# Capacitance matching and swing of a negative-capacitance transistor

## Result

A uniform ferroelectric of negative differential capacitance $-|C_F|$ lies in series with a gate oxide of capacitance $C_{ox}$ and a semiconductor of capacitance $C_s$, all per unit area. The subthreshold swing, the change of gate voltage per decade of drain current, is

$$S=mS_0,\qquad S_0=\ln(10)\,\frac{kT}{e},\qquad m=1+C_s\left(\frac{1}{C_{ox}}-\frac{1}{|C_F|}\right). \tag{1}$$

Here $k$ is the Boltzmann constant, $T$ the temperature and $e>0$ the elementary charge. The operating point is stable and its swing is sub-thermal, $0<S<S_0$, inside the matching window

$$\frac{C_{ox}C_s}{C_{ox}+C_s}<|C_F|<C_{ox}. \tag{2}$$

The left inequality gives stability and the right one gives $S<S_0$. With the ratios $x=C_s/|C_F|$ and $y=C_s/C_{ox}$, the body factor is $m=1+y-x$ and the window is $y<x<1+y$. The response to small changes is

$$\frac{dS}{S}=\frac{dT}{T}+\frac{x}{m}\,\frac{d|C_F|}{|C_F|}-\frac{y}{m}\,\frac{dC_{ox}}{C_{ox}}-\frac{1-m}{m}\,\frac{dC_s}{C_s}. \tag{3}$$

These statements hold under four premises.

1. The layers are planar and do not leak, and there is no free charge in or between the ferroelectric and the oxide. The electric displacement in both equals the gate charge per area, $Q$.
2. The ferroelectric, of thickness $t_F$, is uniform and isothermal. Its free energy per volume is $g(Q)=-aQ^2/2+bQ^4/4$, where $b>0$ is constant and $a>0$ is proportional to $T_C-T$ below a temperature $T_C$. Stability means positive curvature of the free energy of the stack against uniform changes of $Q$ at fixed gate voltage.
3. The charge below the oxide, $-Q$, follows the surface potential $\psi$ quasi-statically and does not depend on the drain voltage. Its differential capacitance is $C_s=dQ/d\psi>0$.
4. The drain current is proportional to a Boltzmann sheet density of electrons, $n=n_0\exp(e\psi/kT)$. Neither $n_0$ nor the factor of proportionality depends on $\psi$.

## Question

A model of an HfO$_2$-based gate stack on silicon is held at $T_1$ = 77 K. Its ferroelectric has the assumed thickness $t_F$ = 15 nm and the assumed $T_C$ = 600 K. At $T_1$ it has an assumed remanent displacement $Q_r$ = 10 µC/cm² and an assumed coercive field $E_c$ = 1.5 MV/cm. The oxide has the assumed thickness $t_{ox}$ = 1 nm and the assumed relative permittivity $\varepsilon_{ox}$ = 4, so that $C_{ox}=\varepsilon_{ox}\varepsilon_0/t_{ox}$.

The semiconductor is an undoped silicon layer of assumed thickness $t_s$ = 10 nm on a grounded back contact, with capacitance $C_{Si}=\varepsilon_{Si}\varepsilon_0/t_s$. The compiled value $\varepsilon_{Si}$ = 11.7 (Ioffe Institute, for 300 K) is used. The model takes both permittivities to be independent of temperature.

The reference state has no interface traps and is taken in the limit $n\to0$, so that $C_s=C_{Si}$. A fixed charge $Q_f$ per area at the oxide–silicon interface is chosen to put the operating point at $Q=0$. It is chosen anew to keep $Q=0$ in every change below except the sixth.

In which direction, and by how much, does the swing move when one parameter is changed? How far can the change go before the stack leaves the window?

## Answer

The reference stack has $C_s$ = 1.04 µF/cm², $C_{ox}$ = 3.54 µF/cm² and $|C_F|$ = 1.71 µF/cm². The lower edge of (2) is 0.802 µF/cm², so the stack lies inside the window. The ratios are $x$ = 0.606 and $y$ = 0.292, which give $m$ = 0.687. The swing is $S$ = 10.50 mV per decade, against $S_0$ = 15.28 mV per decade.

The table gives the changed values $m'$ and $S'$ and the difference $\Delta S=S'-S$, with swings in mV per decade. All results belong to the model with its assumed parameters.

| Change | $m'$ | $S'$ | $\Delta S$ | Edge of the window |
|---|---|---|---|---|
| 1. $t_F$ to 18 nm | 0.566 | 8.64 | -1.85 | unstable beyond 32.0 nm |
| 2. $t_{ox}$ to 1.5 nm | 0.833 | 12.73 | +2.23 | $m=1$ at 2.07 nm |
| 3. $t_s$ to 5 nm | 0.374 | 5.71 | -4.78 | unstable below 3.13 nm |
| 4. Trap density to 2 × 10¹² eV⁻¹ cm⁻² | 0.590 | 9.02 | -1.48 | unstable beyond 1.42 × 10¹³ eV⁻¹ cm⁻² |
| 5. $n$ to 3 × 10¹⁰ cm⁻² | 0.468 | 7.15 | -3.34 | unstable beyond 9.41 × 10¹⁰ cm⁻² |
| 6. $Q$ to ±2 µC/cm² | 0.760 | 11.61 | +1.11 | $m=1$ at ±4.15 µC/cm² |
| 7. $T$ to 300 K | 0.945 | 56.26 | +45.77 | $m=1$ at 347 K |

## Proof of the result

**Ferroelectric capacitance.** The field in the ferroelectric is $E=dg/dQ=-aQ+bQ^3$. It vanishes at the remanent displacement $Q_r=\sqrt{a/b}$. Its extremes lie at $Q=\pm Q_r/\sqrt3$, and their magnitude defines the coercive field, $E_c=2aQ_r/(3\sqrt3)$. Hence $a=3\sqrt3\,E_c/(2Q_r)$, which is 3.90 × 10⁹ m/F at $T_1$. The voltage across the film is $t_FE$, so its inverse differential capacitance is $t_F(-a+3bQ^2)$. This is negative for $|Q|<Q_r/\sqrt3$, where

$$\frac{1}{|C_F|}=a\,t_F\left(1-\frac{3Q^2}{Q_r^2}\right). \tag{4}$$

**Semiconductor capacitance.** With $N_t$ trapped electrons per area at the interface, charge neutrality reads $Q=C_{Si}\psi+eN_t+en-Q_f$. Let the traps have a constant density $D_{it}$ per area and energy and be in equilibrium with a fixed Fermi level. A rise $d\psi$ lowers every trap level by $e\,d\psi$, so $dN_t=eD_{it}\,d\psi$. Premise 4 gives $dn=(en/kT)\,d\psi$. Therefore

$$C_s=C_{Si}+e^2D_{it}+\frac{e^2n}{kT}. \tag{5}$$

**Swing.** The gate voltage $V_G$, less a constant offset $V_0$, is the sum of the drops across the three layers:

$$V_G-V_0=t_FE(Q)+\frac{Q}{C_{ox}}+\psi. \tag{6}$$

Differentiation with respect to $\psi$, with $dQ/d\psi=C_s$, gives

$$\frac{dV_G}{d\psi}=-\frac{C_s}{|C_F|}+\frac{C_s}{C_{ox}}+1=m.$$

By premise 4 the drain current $I_D$ obeys $d\log_{10}I_D/d\psi=1/S_0$. The swing $S=dV_G/d\log_{10}I_D$ is thus $mS_0$, which is (1).

**Window.** At fixed gate voltage the free energy per area, including the work of the voltage source, is

$$G(Q)=t_Fg(Q)+\frac{Q^2}{2C_{ox}}+\int_0^Q\psi(Q')\,dQ'-(V_G-V_0)\,Q.$$

The condition $dG/dQ=0$ reproduces (6), and the curvature is

$$\frac{d^2G}{dQ^2}=-\frac{1}{|C_F|}+\frac{1}{C_{ox}}+\frac{1}{C_s}=\frac{m}{C_s}.$$

Stability is therefore equivalent to $m>0$, that is, to $1/|C_F|<1/C_{ox}+1/C_s$. This is the left inequality of (2). For $m<0$ the operating point is a maximum of $G$, and (1) does not describe a stable state. The condition $m<1$ is equivalent to $1/|C_F|>1/C_{ox}$, the right inequality.

**Response.** The differential of $m=1+y-x$ is

$$dm=(y-x)\frac{dC_s}{C_s}-y\frac{dC_{ox}}{C_{ox}}+x\frac{d|C_F|}{|C_F|}.$$

Inserting it in $dS/S=dT/T+dm/m$, with $y-x=-(1-m)$, gives (3).

## The changes, one at a time

Unprimed symbols now denote the reference state. Since $m$ is linear in each of $1/|C_F|$, $1/C_{ox}$ and $C_s$, finite changes follow from (1) without an expansion.

### 1. A thicker ferroelectric

*Reasoning.* The voltage across the ferroelectric falls as the gate charge rises, and it falls in proportion to $t_F$. A thicker film therefore leaves less gate voltage to be supplied for the same rise of $\psi$, and $S$ decreases. By (3) and (4) the sensitivity is $\partial\ln S/\partial\ln t_F=-x/m$, which equals −0.882. A film thicker by 20 % should lower the swing by 17.6 %.

*Calculation.* The ratio $x$ scales with $t_F$, so

$$\Delta S=-S_0\,x\left(\frac{t_F'}{t_F}-1\right),$$

which is -1.85 mV per decade. The window becomes $y/x<t_F'/t_F<(1+y)/x$, or thicknesses from 7.25 nm to 32.0 nm. Towards the upper end $m\to0$, so the swing vanishes while its relative sensitivity to thickness diverges.

### 2. A thicker oxide

*Reasoning.* The oxide takes a positive voltage that cancels part of the negative voltage of the ferroelectric. Thickening it raises $S$, with the sensitivity $\partial\ln S/\partial\ln t_{ox}=y/m$, equal to 0.426. It also raises the curvature of $G$, so this change cannot destroy stability.

*Calculation.* The ratio $y$ scales with $t_{ox}$, so

$$\Delta S=S_0\,y\left(\frac{t_{ox}'}{t_{ox}}-1\right),$$

which is +2.23 mV per decade. The cancellation is complete when $C_{ox}'=|C_F|$, at $t_{ox}'=t_{ox}\,x/y$ = 2.07 nm. There $S'=S_0$ whatever the value of $C_s$.

### 3. A thinner silicon layer

*Reasoning.* Inside the window the two insulators together have a negative inverse capacitance, $1/C_{ox}-1/|C_F|$. A larger $C_s$ draws more charge for each step of $\psi$, and more charge lowers the voltage across the pair. Thinning the silicon thus lowers $S$, and halving $t_s$ doubles the distance $S_0-S$ from the thermal value.

*Calculation.* For any change $\Delta C_s$, equation (1) gives

$$\Delta S=-S_0\,(1-m)\,\frac{\Delta C_s}{C_s}. \tag{7}$$

With $\Delta C_s=C_s$ this is -4.78 mV per decade. Without the ferroelectric the body factor is $1+y$, and the same change has the opposite sign: $\Delta S=S_0\,\Delta C_s/C_{ox}$, or +4.47 mV per decade.

Stability ends where $m'=0$, at

$$C_{s,\max}=\frac{C_s}{1-m}, \tag{8}$$

which is 3.31 µF/cm² and corresponds to $t_s'=(1-m)\,t_s$ = 3.13 nm. The sensitivity $\partial\ln S/\partial\ln t_s=(1-m)/m$ is 0.456. The three thickness sensitivities add to zero, because scaling all three layers by one factor leaves $x$ and $y$ unchanged.

### 4. Interface traps

*Reasoning.* Traps that follow the gate add a capacitance in parallel with the silicon layer, by (5). They act like a thinner layer and lower $S$. The distance $S_0-S$ grows by the same fraction as $C_s$.

*Calculation.* The density in the table adds $e^2D_{it}$ = 0.320 µF/cm², or 30.9 % of $C_s$. Equation (7) gives -1.48 mV per decade. Without the ferroelectric the same traps give +1.38 mV per decade. By (8), stability is lost at $D_{it}=(C_{s,\max}-C_{Si})/e^2$, which is 1.42 × 10¹³ eV⁻¹ cm⁻².

### 5. Electrons in the channel

*Reasoning.* At a higher drain current the channel electrons contribute the last term of (5). The swing falls as for traps, but the added capacitance grows in proportion to $n$, by a factor of ten for each decade of current. Raising the current therefore drives the stack towards the unstable edge.

*Calculation.* At $n$ = 3 × 10¹⁰ cm⁻² the added capacitance is $e^2n/kT$ = 0.724 µF/cm², and (7) gives -3.34 mV per decade. The limit (8) is reached at

$$n_{\max}=\frac{kT}{e^2}\,(C_{s,\max}-C_{Si}),$$

which is 9.41 × 10¹⁰ cm⁻². The window (2) is thus a condition on each operating point: at $Q=0$ this stack satisfies it for $n<n_{\max}$ and violates it above.

### 6. A shifted operating charge

*Reasoning.* Changing $Q_f$ at fixed $\psi$ moves $Q$ away from zero and leaves $C_s$ unchanged. The curvature of $g$ is most negative at $Q=0$ and is even in $Q$. A shift of either sign therefore raises $S$, and the effect is of second order in the shift.

*Calculation.* By (4), $x'=x(1-3Q^2/Q_r^2)$, so

$$\Delta S=3S_0\,x\,\frac{Q^2}{Q_r^2},$$

which is +1.11 mV per decade. The swing reaches $S_0$ when $x'=y$, at $|Q|=Q_r\sqrt{(1-y/x)/3}$ = 4.15 µC/cm². This is below $Q_r/\sqrt3$ = 5.77 µC/cm², so the sub-thermal swing is lost while the capacitance of the ferroelectric is still negative.

### 7. Warming

*Reasoning.* Two effects have the same sign. The thermal swing $S_0$ grows in proportion to $T$. The coefficient $a$ shrinks as $T$ approaches $T_C$, which raises $|C_F|$ and with it $m$. The swing must grow by more than the ratio of the temperatures. At $T_1$ the sensitivity is

$$\frac{d\ln S}{d\ln T}=1+\frac{x}{m}\,\frac{T_1}{T_C-T_1},$$

which equals 1.13.

*Calculation.* At $Q=0$ the ratio $x$ scales with $T_C-T$, so

$$m'=m+x\,\frac{T'-T_1}{T_C-T_1},\qquad \frac{S'}{S}=\frac{T'}{T_1}\,\frac{m'}{m}.$$

For $T'$ = 300 K the temperature contributes a factor of 3.90 and the body factor one of 1.38, together 5.36. The swing is 56.26 mV per decade, still below the thermal value at that temperature, 59.53 mV per decade. It reaches the thermal value at $T'=T_C-(T_C-T_1)\,y/x$ = 347 K.

Both thickness limits found in the first change scale as $1/a$ and so rise on warming. A film that is to stay inside the window from 77 K to 300 K must therefore be thicker than 12.6 nm, to be sub-thermal at the warm end, and thinner than 32.0 nm, to be stable at the cold end.

The body factor $m=S/S_0$ is plotted against $t_F$ at both temperatures, for $t_{ox}$ = 1 nm, $t_s$ = 10 nm, $C_s=C_{Si}$ and $Q=0$. Both lines fall with thickness, the cold one more steeply, and they cross $m=1$ at 7.25 nm for 77 K and at 12.6 nm for 300 K. Beyond the second crossing the swing is sub-thermal at both temperatures, until the cold line reaches the stability limit $m=0$ at 32.0 nm, the right end of the plot.

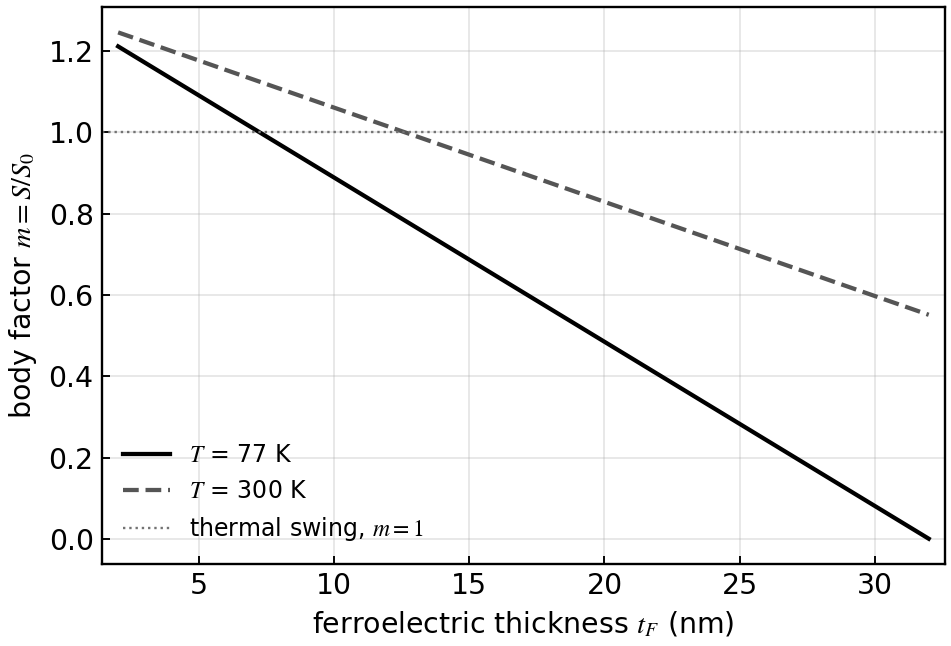

